# How asymmetry shifts quadrupole lines for spin 1 and spin 3/2

A nucleus with a quadrupole moment $Q$ has split levels even without a magnetic field, because its energy depends on how it is oriented in the local electric field gradient. The gradient has three principal components that sum to zero. Two numbers describe it: the coupling $C_Q=eQV_{zz}/h$, set by the largest component $V_{zz}$, and the asymmetry $\eta=(V_{xx}-V_{yy})/V_{zz}$, between 0 and 1. The drawing uses a model coupling of 4 MHz for both spins, a static gradient and no other interaction.

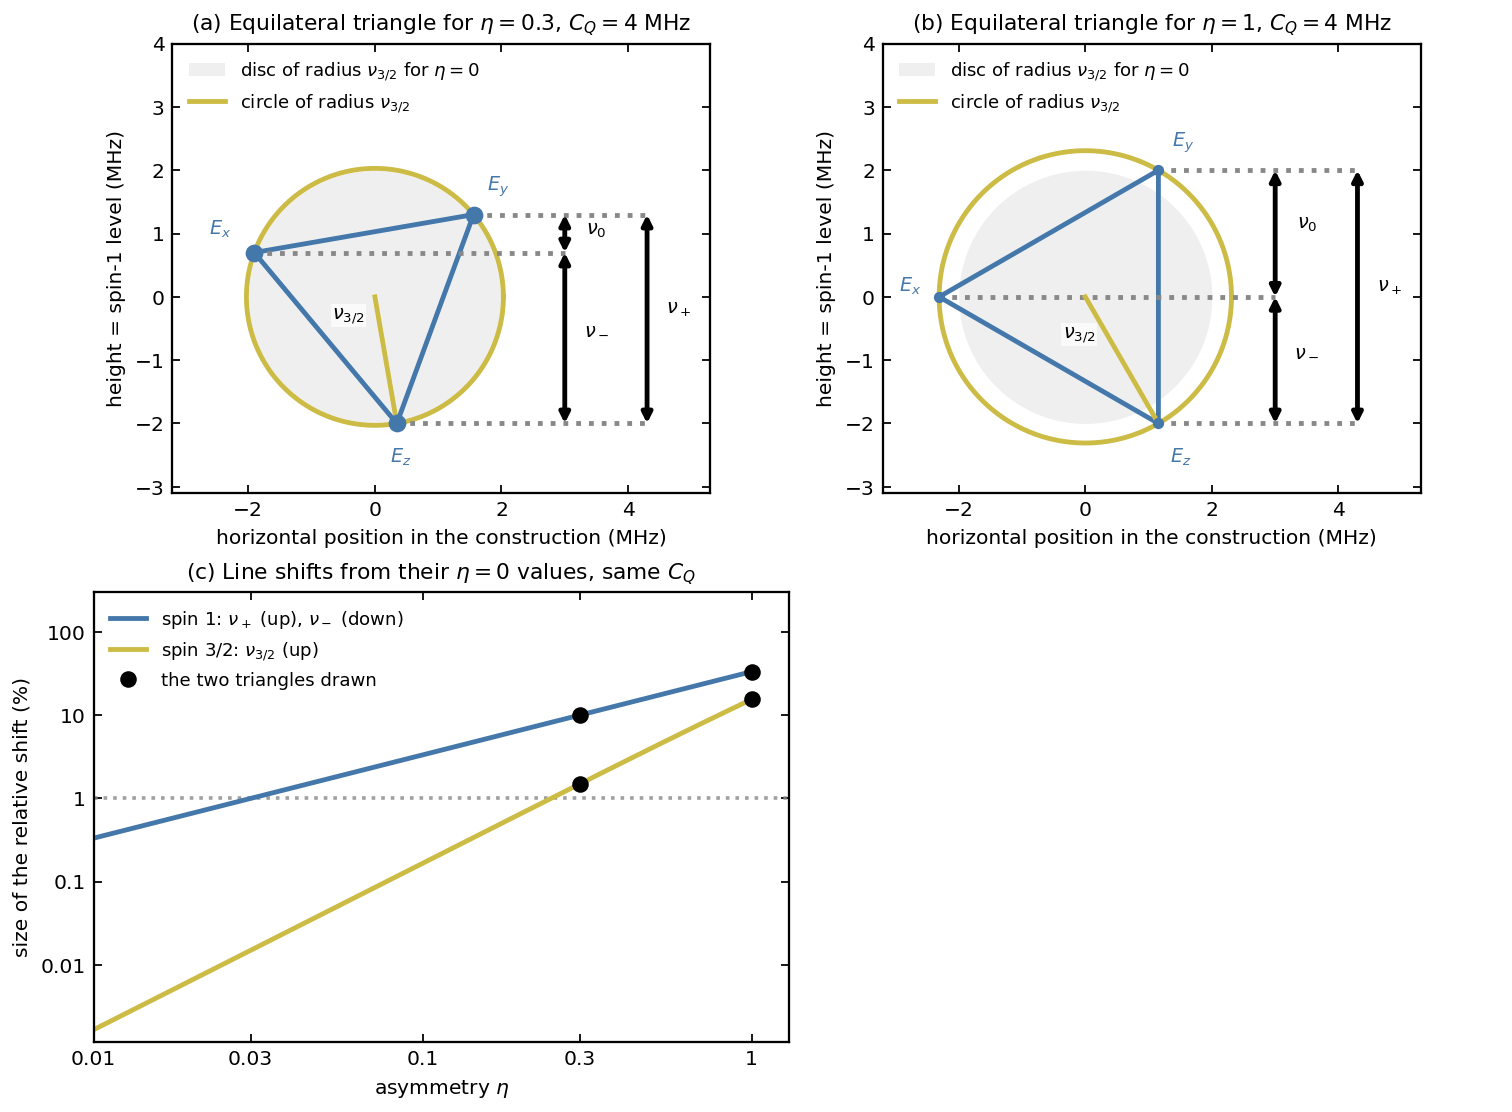

**Heights.** The three spin-1 states behave like the components of a vector, so each level is proportional to one gradient component. The levels therefore also sum to zero, and three such numbers can always be drawn as the corner heights of an equilateral triangle centred at zero. Spin-1 lines are height differences.

**Radius.** Spin 3/2 has only two levels, each a doublet, placed symmetrically about zero. Their separation depends on the sum of the squared gradient components, which the triangle's radius measures. Turning the triangle at fixed size leaves this line unmoved.

**Asymmetry.** Fixed $C_Q$ pins $E_z$ at $-2$ MHz, so growing $\eta$ slides the bottom corner sideways, by $2\eta/\sqrt3$ MHz. The other two heights respond in first order. The radius is a hypotenuse, $\sqrt{2^2+(2\eta/\sqrt3)^2}$ MHz, and responds only in second order. This is why the yellow circle in (a) barely leaves the grey disc.

**Scale.** The relative shifts are $\eta/3$ for $\nu_\pm$ and about $\eta^2/6$ for $\nu_{3/2}$, a ratio of $2/\eta$: twenty at $\eta=0.1$, but only about two at $\eta=1$.

In (c), follow the yellow curve to the dotted 1% line and read off $\eta$. Below that value, taking $C_Q=2\nu_{3/2}$ for a positive coupling is safe to 1% without knowing the asymmetry. The blue curve crosses the same line almost a decade earlier, so spin-1 lines reveal asymmetries that spin 3/2 hardly registers.